# GRAPE gradient for a π pulse on a three-level transmon

## Problem

Set $\hbar=1$, so that energies are angular frequencies. A model of an aluminium transmon keeps the levels $|0\rangle,|1\rangle,|2\rangle$ and is driven at the 0–1 frequency. In the rotating frame, with the rotating-wave approximation and oscillator matrix elements as premises,

$$H_j=\Delta\,|2\rangle\langle2|+u_jH_c,\qquad H_c=\frac12\begin{pmatrix}0&1&0\\1&0&\sqrt2\\0&\sqrt2&0\end{pmatrix}.$$

Here $\Delta\neq0$ is the anharmonicity. The real amplitude $u_j$ is constant during slice $j=1,\dots,N$ of duration $\tau$, and the evolution is unitary, with $U_j=e^{-iH_j\tau}$. Define

$$A=\langle1|U_N\cdots U_1|0\rangle,\qquad F=|A|^2,\qquad L=|\langle2|U_N\cdots U_1|0\rangle|^2 .$$

The target is a π pulse with fidelity $F=1$, which by normalisation has leakage $L=0$. Gradient ascent pulse engineering (GRAPE) changes the slice areas $\theta_j=u_j\tau$ along $g_j=\partial F/\partial\theta_j$.

(a) Find $D_j=\partial U_j/\partial u_j$ for general Hermitian $H_j$ and $H_c$.

(b) Find the error of the first-order form $\tilde D_j=-i\tau H_cU_j$.

(c) Obtain all $g_j$ from two sweeps.

(d) Solve the model in closed form and compare with (a) and (b).

(e) Evaluate both gradients for a three-slice pulse.

## Solution

### (a) Derivative of one slice

Drop the slice index. Differentiating the Schrödinger equation shows that $Y(t)=\partial_ue^{-iHt}$ obeys $i\dot Y=HY+H_ce^{-iHt}$ with $Y(0)=0$. Its solution at $t=\tau$ is

$$D=-i\int_0^\tau e^{-iHs}H_c\,e^{-iH(\tau-s)}\,ds. \tag{1}$$

In the eigenbasis $H|e_k\rangle=E_k|e_k\rangle$ the integrand is a single exponential, and

$$\boxed{\langle e_k|D|e_l\rangle=\langle e_k|H_c|e_l\rangle\,\frac{e^{-iE_k\tau}-e^{-iE_l\tau}}{E_k-E_l}} \tag{2}$$

For $E_k=E_l$, including $k=l$, the integrand is constant and the fraction is replaced by $-i\tau e^{-iE_k\tau}$. No expansion in $\tau$ has been made.

### (b) Error of the first-order form

Write (1) as $D=-i\int_0^\tau C(s)\,ds\;U$, where

$$C(s)=e^{-iHs}H_ce^{iHs}=H_c-is[H,H_c]+O(s^2).$$

The constant term gives $\tilde D$, and the linear term gives

$$\boxed{\tilde D-D=\frac{\tau^2}{2}[H,H_c]\,U+R} \tag{3}$$

Use the norm $\|X\|=\sqrt{\operatorname{tr}X^\dagger X}$, which unitary factors leave unchanged. Then $\|C'\|=\|[H,H_c]\|$ and $\|C''\|=\|[H,[H,H_c]]\|$ at every $s$, so Taylor's theorem yields

$$\|\tilde D-D\|\le\frac{\tau^2}{2}\|[H,H_c]\|,\qquad \|R\|\le\frac{\tau^3}{6}\|[H,[H,H_c]]\|. \tag{4}$$

With $x_{kl}=(E_k-E_l)\tau/2$, equation (2) can also be written as

$$\langle e_k|D|e_l\rangle=\langle e_k|\tilde D|e_l\rangle\;e^{-ix_{kl}}\frac{\sin x_{kl}}{x_{kl}}. \tag{5}$$

The first-order form thus omits a phase and a sinc factor from each transition.

### (c) Two sweeps

Propagate the initial state forward and the target backward, storing the results:

$$|\psi_0\rangle=|0\rangle,\quad|\psi_j\rangle=U_j|\psi_{j-1}\rangle;\qquad|\chi_N\rangle=|1\rangle,\quad|\chi_{j-1}\rangle=U_j^\dagger|\chi_j\rangle .$$

For each $j$, $A=\langle\chi_j|U_j|\psi_{j-1}\rangle$, and neither state contains $u_j$. Using $D_j$ and $\tilde D_j$ in turn gives

$$g_j=\frac2\tau\operatorname{Re}\big[A^*\langle\chi_j|D_j|\psi_{j-1}\rangle\big],\qquad \tilde g_j=2\operatorname{Im}\big[A^*\langle\chi_j|H_c|\psi_j\rangle\big]. \tag{6}$$

All $N$ components follow from $N$ forward steps, $N-1$ backward steps and one matrix element per slice.

At $F=1$ the gradient $g_j$ vanishes because $F$ is maximal. There $|\psi_j\rangle=A|\chi_j\rangle$, so $\tilde g_j=2\operatorname{Im}\langle\psi_j|H_c|\psi_j\rangle=0$ as well. A leakage-free π pulse is a zero of both expressions.

### (d) The model in closed form

For every amplitude,

$$[H,H_c]=\frac{\Delta}{\sqrt2}\big(|2\rangle\langle1|-|1\rangle\langle2|\big),\qquad\|[H,H_c]\|=|\Delta|. \tag{7}$$

If level 2 is removed, $H=uH_c$ commutes with $H_c$ and $\tilde D=D$. Three levels are therefore the smallest resonant truncation that shows either leakage or a gradient error.

**Idle slice, $u=0$.** Here $U=\operatorname{diag}(1,1,e^{-i\Delta\tau})$. To find $D$ without (2), start in $|1\rangle$ and solve for the amplitudes to first order in $u$:

$$i\dot c_0=\frac u2,\qquad i\dot c_2=\Delta c_2+\frac u{\sqrt2}.$$

This gives $c_0(\tau)=-iu\tau/2$ and $c_2(\tau)=uw$, with

$$w=\frac{e^{-i\Delta\tau}-1}{\sqrt2\,\Delta}.$$

The matrix $U$ is symmetric because $H$ is. Its diagonal and 0–2 elements have no term linear in $u$, since $H_c$ lacks these elements. Hence

$$D=\begin{pmatrix}0&-i\tau/2&0\\-i\tau/2&0&w\\0&w&0\end{pmatrix},\qquad \tilde D=-\frac{i\tau}{2}\begin{pmatrix}0&1&0\\1&0&\sqrt2\,e^{-i\Delta\tau}\\0&\sqrt2&0\end{pmatrix}.$$

The energies are $0,0,\Delta$. The 0–1 element of $D$ is the degenerate case of (2), and $w$ is the nondegenerate case. Expanding in $\tau$,

$$(\tilde D-D)_{21}=\frac{\Delta\tau^2}{2\sqrt2}+O(\tau^3),\qquad(\tilde D-D)_{12}=-\frac{\Delta\tau^2}{2\sqrt2}+O(\tau^3),$$

which is (3) with the commutator (7), in both sign and size.

**Driven slice, $u=2a\neq0$.** The characteristic equation is $E^3-\Delta E^2-3a^2E+a^2\Delta=0$. Put $r=\sqrt{\Delta^2/9+a^2}$ and $E=\Delta/3+2r\cos\varphi$. The equation becomes $\cos3\varphi=(\Delta/3r)^3$, so for $k=0,1,2$

$$E_k=\frac\Delta3+2r\cos\left[\frac13\arccos\frac{\Delta^3}{27r^3}+\frac{2\pi k}{3}\right],\qquad |e_k\rangle\propto\begin{pmatrix}a(E_k-\Delta)\\E_k(E_k-\Delta)\\\sqrt2\,aE_k\end{pmatrix}. \tag{8}$$

With normalised vectors, the propagator is $P=\sum_ke^{-iE_k\tau}|e_k\rangle\langle e_k|$, and (2) gives $D$.

**Size of the error.** Let $\rho$ be $\|\tilde D-D\|$ divided by the norm $|\Delta|\tau^2/2$ of the leading term in (3). From (5),

$$\rho=\frac{2}{|\Delta|\tau}\Big[\sum_{k,l}|\langle e_k|H_c|e_l\rangle|^2\,q(x_{kl})\Big]^{1/2},\qquad q(x)=1-\frac{\sin2x}{x}+\frac{\sin^2x}{x^2},$$

with $q(0)=0$. For the idle slice this reduces to $\rho=\sqrt{q(x)}/|x|$ with $x=\Delta\tau/2$.

### (e) Numbers

Take $\Delta<0$ with an assumed $|\Delta|/2\pi$ = 250 MHz; the results below belong to this model. Choose $\tau$ = 4 ns and the trial pulse $(u,0,u)$ with $u/2\pi$ = 62.5 MHz. Each driven slice then has area $\pi/2$, and $|\Delta|\tau=2\pi$.

Equation (8) gives $E_k/2\pi$ = 34.9, -257.7 and -27.2 MHz. The forward sweep gives $F$ = 0.9590 and $L$ = 0.0263.

In the idle slice $U_2=1$ and $w=0$. The true derivative has no 1–2 element, while $\tilde D$ retains one of modulus $\tau/\sqrt2$. With $P_{mn}=\langle m|P|n\rangle$, equation (6) gives

$$g_2=\operatorname{Im}\big[A^*(P_{10}^2+P_{11}P_{00})\big],\qquad\tilde g_2-g_2=\sqrt2\operatorname{Im}\big[A^*(P_{11}P_{20}+P_{12}P_{10})\big].$$

The whole error in this component comes from the leakage transition. The table compares (6) with central differences of $F$, taken with a step of 0.0001 in $\theta_j$.

| Slice | $g_j$ | Central difference | $\tilde g_j$ |
|---|---|---|---|
| 1 | -0.01679 | -0.01679 | -0.01064 |
| 2 | 0.04326 | 0.04326 | -0.01064 |
| 3 | -0.00473 | -0.00473 | 0.03541 |

The first-order form has the wrong sign in slices 2 and 3. The derivative of $F$ along $\tilde g$ is $\sum_jg_j\tilde g_j$ = −4.49 × 10⁻⁴, which is negative. One update of the areas by $\eta g_j$ or $\eta\tilde g_j$, with $\eta$ = 1, gives:

| Pulse | $F$ | $L$ |
|---|---|---|
| Trial | 0.9590 | 0.0263 |
| After a step along $g$ | 0.9610 | 0.0252 |
| After a step along $\tilde g$ | 0.9585 | 0.0266 |

The step built on (2) raises the fidelity, and the first-order step lowers it.

Finally, shorten a single slice at fixed $u$ and $\Delta$:

| $\tau$ (ns) | $\rho$, idle | $\rho$, driven |
|---|---|---|
| 4.00 | 0.318 | 0.307 |
| 1.00 | 0.933 | 0.925 |
| 0.25 | 0.996 | 0.995 |

Every entry obeys $\rho\le1$, as (4) requires. Since $q(x)=x^2+O(x^4)$, $\rho\to1$ as $\tau\to0$: the norm of the error tends to that of the commutator term $(\tau^2/2)[H_j,H_c]U_j$.

A plateau just below the bound $\rho=1$ extends to $|\Delta|\tau\approx1$, or $\tau\approx$ 0.64 ns, in the plot of $\rho$ against $\tau$ at $|\Delta|/2\pi$ = 250 MHz. The idle slice and the slice driven at $u/2\pi$ = 62.5 MHz give nearly the same curve, and for long slices the idle one oscillates about $2/(|\Delta|\tau)$ because $q\to1$. The trial pulse, with $\tau$ = 4 ns, lies well beyond the plateau, where the leading term in (3) overestimates the error.

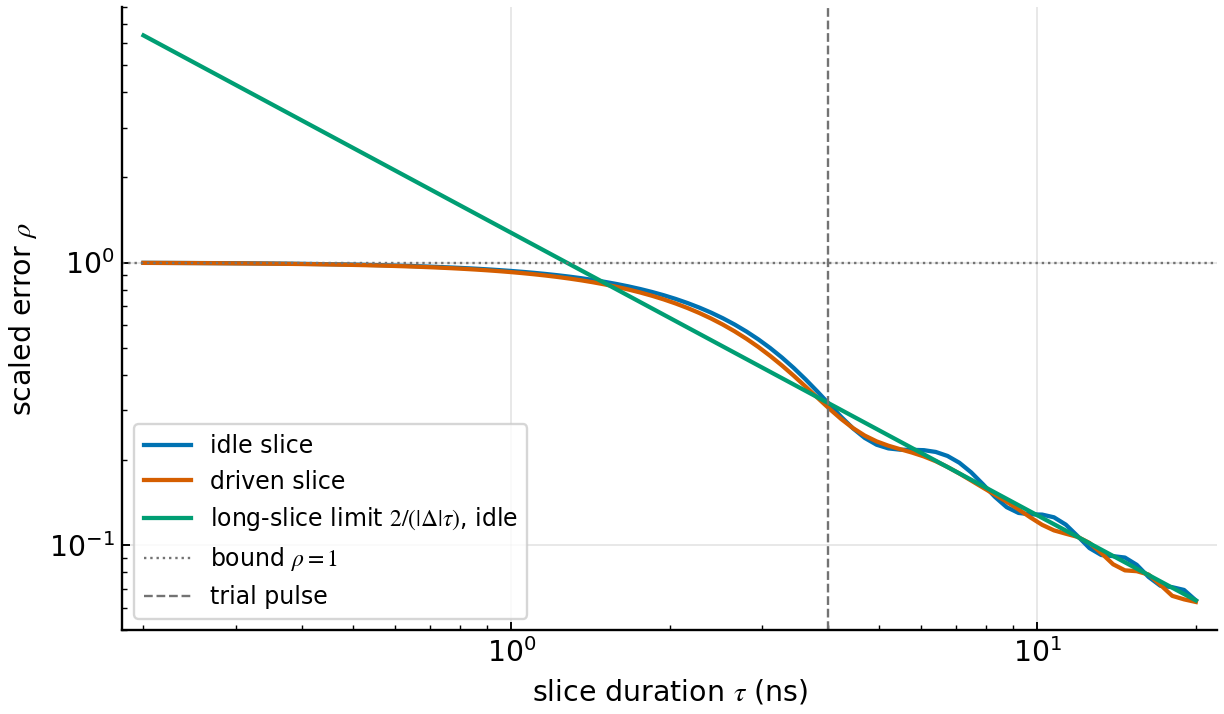

